**Student:** I have AlF₃ vapour leaving a hot chamber in argon, and the pumping port is cooled. I want to know how far down the port the fluoride plates out. Surely a narrower port catches it sooner?

**Lecturer:** Let us fix the premises, then test that. The tube is round, with diameter $d=2R$. The flow is laminar and developed, the gas is a continuum at the wall temperature $T$, and the pressure drop along the tube is neglected. The vapour is dilute and neither reacts nor nucleates in the gas. Its number density is $n$, and the wall holds it at the saturation density $n_s(T)$: that is what "perfectly absorbing" means here. With $T$ constant, $n_s$ is constant, so we follow the excess $N=n-n_s$, which is zero at the wall. Diffusion along the axis is dropped until Problem 5.

## Problem 1: the balance on a slice

*Let $Q$ be the actual volume flow, $D$ the diffusivity and $N_b$ the flow-weighted mean excess. The wall takes up $kN_b$ per unit area and time, with $k=\mathrm{Sh}\,D/d$ and a constant Sherwood number $\mathrm{Sh}$. Find $N_b(z)$.*

**Lecturer:** A slice of length $dz$ has wall area $\pi d\,dz$. What the flow loses, the wall gains:

$$Q\frac{dN_b}{dz}=-\pi d\,\frac{\mathrm{Sh}\,D}{d}\,N_b=-\pi\,\mathrm{Sh}\,D\,N_b .$$

Hence

$$N_b(z)=N_b(0)\,e^{-z/L},\qquad L=\frac{Q}{\pi\,\mathrm{Sh}\,D}.$$

**Student:** The diameter has vanished. I don't trust that.

**Lecturer:** Halve $d$. The transfer coefficient $k$ doubles, because the vapour has half the distance to cross. The perimeter halves. The uptake per unit length, $\pi d\,k N_b$, stays the same.

**Student:** So the diameter changes nothing at all?

**Lecturer:** It changes the deposit per unit area. The same uptake per length is spread over a perimeter $\pi d$, so at equal $Q$ and $N_b$ the flux into the wall scales as $1/d$. Your narrow port gets a thicker coating, over the same length.

## Problem 2: the Sherwood number

**Student:** You assumed that $\mathrm{Sh}$ is a constant. Why should it be, and what is it?

*Find the slowest-decaying profile in the parabolic flow $u=2U(1-\rho^2)$, where $\rho=r/R$ and $U=Q/(\pi R^2)$, and deduce $\mathrm{Sh}$.*

**Lecturer:** Convection along the tube balances diffusion across it:

$$u\,\frac{\partial N}{\partial z}=\frac{D}{R^2}\,\frac1\rho\frac{\partial}{\partial\rho}\!\left(\rho\,\frac{\partial N}{\partial\rho}\right).$$

Insert $N=f(\rho)\,e^{-z/L}$:

$$\frac1\rho(\rho f')'+\lambda^2(1-\rho^2)f=0,\qquad \lambda^2=\frac{2UR^2}{DL}=\frac{2Q}{\pi DL},$$

with $f(1)=0$ and $f$ regular on the axis. Comparing $L=2Q/(\pi\lambda^2D)$ with Problem 1 gives $\mathrm{Sh}=\lambda^2/2$. A profile of fixed shape has a fixed ratio of wall gradient to mean, which is why $\mathrm{Sh}$ is constant.

**Student:** And $\lambda$?

**Lecturer:** Solve the slightly wider equation

$$\frac1\rho(\rho f')'+(A-\beta^2\rho^2)f=0,$$

since we shall need it again. Put $\xi=\beta\rho^2$ and $f=e^{-\xi/2}g(\xi)$. The equation becomes

$$\xi g''+(1-\xi)g'-a\,g=0,\qquad a=\frac12-\frac{A}{4\beta}.$$

This is Kummer's equation. Its solution regular at $\xi=0$ is

$$M(a;1;\xi)=\sum_{k=0}^{\infty}\frac{a(a+1)\cdots(a+k-1)}{(k!)^2}\,\xi^k .$$

In our case $A=\lambda^2$ and $\beta=\lambda$, so the wall condition reads

$$M\!\left(\tfrac12-\tfrac{\lambda}{4};1;\lambda\right)=0 .$$

For $0<\lambda\le2$ we have $a\ge0$, so no term is negative and the sum is at least 1: there is no root. The first root is $\lambda_1=$ 2.7044, and therefore

$$\mathrm{Sh}=\frac{\lambda_1^2}{2}=3.66.$$

## Problem 3: a uniform entry

**Student:** My vapour enters evenly mixed, not in your convenient profile.

*The excess is uniform, $N=N_0$, at $z=0$, where the absorbing wall begins. Find its flow-weighted mean far downstream, and bound the error of keeping one mode.*

**Lecturer:** The radial equation is a Sturm–Liouville problem with weight $w=\rho(1-\rho^2)$. Its modes $f_n$ are complete and orthogonal under that weight, and mode $n$ decays over $L_n=2Q/(\pi\lambda_n^2D)$, so $L_1=L$. Expanding $N_0$ gives the coefficients $N_0\int_0^1 f_nw\,d\rho\big/\int_0^1 f_n^2w\,d\rho$. The flow-weighted mean of a mode is $4\int_0^1 f_nw\,d\rho$. Together:

$$\frac{N_b(z)}{N_0}=\sum_n B_n e^{-z/L_n},\qquad B_n=\frac{4\left(\int_0^1 f_nw\,d\rho\right)^2}{\int_0^1 f_n^2w\,d\rho}.$$

The second root is $\lambda_2=$ 6.679, so the second mode decays 6.10 times as fast as the first. The first weight is $B_1=$ 0.819.

**Student:** And the infinitely many others?

**Lecturer:** Every $B_n$ is non-negative, and at $z=0$ they add up to 1. All modes beyond the first decay at least as fast as the second. So

$$0\le\frac{N_b}{N_0}-B_1e^{-z/L}\le(1-B_1)\,e^{-z/L_2}.$$

The entry changes the prefactor. The decay length of the developed profile remains $L$.

## Problem 4: the pressure

**Student:** Then I'll throttle the pump. At higher pressure the gas moves more slowly, so the vapour has more time to reach the wall.

*Keep the mass flow of carrier gas and the temperature fixed, and change the pressure $p$. What happens to $L$?*

**Lecturer:** A standard flow $Q_s$ is counted at $p_s$ and $T_s$. For an ideal gas the actual flow is

$$Q=Q_s\,\frac{p_s}{p}\,\frac{T}{T_s}.$$

In the Chapman–Enskog theory of a dilute gas, $D\propto1/p$ at fixed temperature and composition, so $pD$ does not depend on pressure. Thus

$$L=\frac{Q_s\,p_s\,T}{\pi\,\mathrm{Sh}\,T_s\,(pD)} ,$$

and $p$ has dropped out. The gas does move more slowly, but the vapour diffuses more slowly by the same factor.

**Student:** So what can I turn?

**Lecturer:** The mass flow. At fixed temperature, $L$ is proportional to it.

## Problem 5: AlF₃ in the pumping port

*The port carries 2 slm of argon, with standard conditions 273.15 K and 101325 Pa. Its wall is at 400 K, the pressure is 200 Pa, the diameter 40 mm and the cooled length 300 mm. Take an assumed diffusivity of AlF₃ vapour in argon of 100 cm²/s at this temperature and pressure. Find $L$ and the share of the excess that leaves the port, for uniform entry. Then check the dropped axial diffusion.*

**Lecturer:** First the actual flow:

$$Q=Q_s\,\frac{p_s}{p}\,\frac{T}{T_s}=0.0247\ \text{m}^3/\text{s}.$$

Then the redeposition length:

$$L=\frac{Q}{\pi\,\mathrm{Sh}\,D}=21.5\ \text{cm}.$$

**Student:** So does the port protect my pump?

**Lecturer:** In part. At the end of the cooled length $\ell$ the leading term is

$$B_1e^{-\ell/L}=0.203,$$

and the bound from Problem 3 limits all other modes together to 3.7 × 10⁻⁵. In this model about 20 percent of the entering excess passes on. To bring the leading term down to 0.01 of the entering excess, the cooled length would have to be

$$L\ln\frac{B_1}{0.01}=94.8\ \text{cm}.$$

The leading term $B_1e^{-\ell/L}$ is plotted against the cooled length $\ell$ for argon flows of 1, 2 and 4 slm, with the wall at 400 K, the pressure at 200 Pa and the diffusivity at 100 cm²/s. Halving the flow doubles the steepness of the line, so the target of 0.01 is reached in half the length.

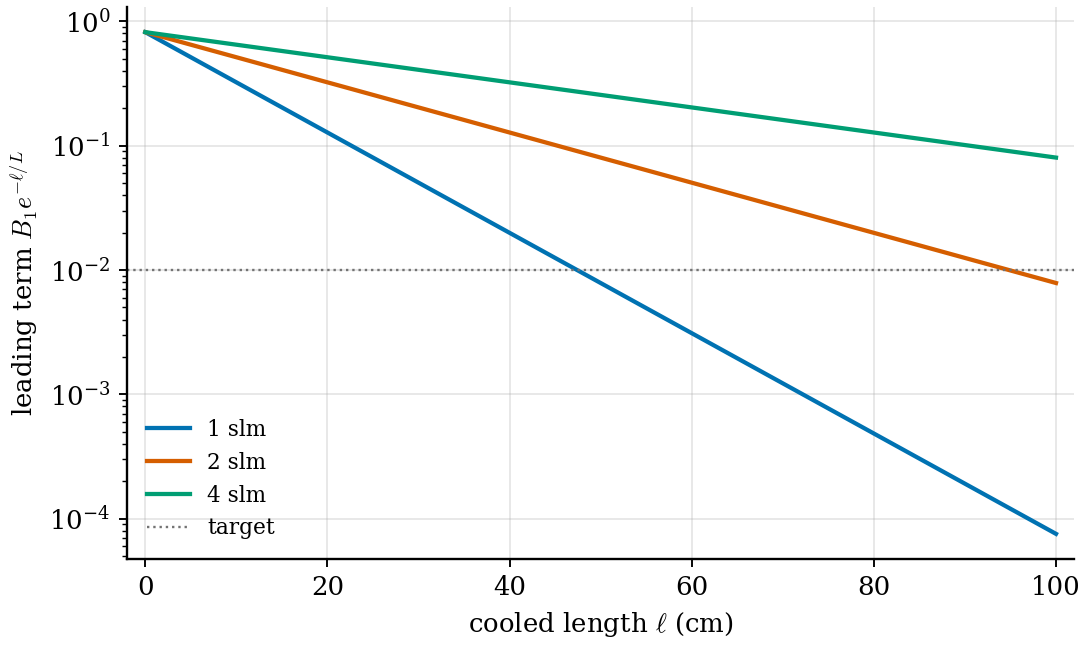

**Student:** You still owe me the axial diffusion. That could bring the diameter back.

**Lecturer:** It does. Let $L'$ be the decay length with axial diffusion included. The extra term $D\,\partial^2N/\partial z^2$ adds $(R/L')^2f$ to the radial equation. Write $L'=sL$. Then the equation has the form solved in Problem 2, with

$$\beta=\frac{\lambda_1}{\sqrt s},\qquad A=\frac{\lambda_1^2}{s}+\frac{(R/L)^2}{s^2},$$

and the wall condition $M\!\left(\tfrac12-\tfrac{A}{4\beta};1;\beta\right)=0$ fixes $s$. The diameter enters through $R/L$. The root near $s=1$ gives:

| Port diameter | Increase of the decay length |
|---|---|
| 40 mm | 0.15 percent |
| 80 mm | 0.59 percent |

**Student:** And if I change the pressure now?

**Lecturer:** At fixed mass flow and temperature $L$ stays put, so $R/L$ does too, and so does $s$. The pressure stays out even with axial diffusion.

**Student:** Then my narrower port was the wrong remedy.

**Lecturer:** For catching more fluoride, yes. With axial diffusion dropped, the excess in the developed profile falls as

$$e^{-z/L},\qquad L=\frac{Q}{3.66\,\pi D},$$

whatever the diameter, and at fixed mass flow and temperature whatever the pressure. A longer cooled section or a smaller mass flow lets less fluoride through.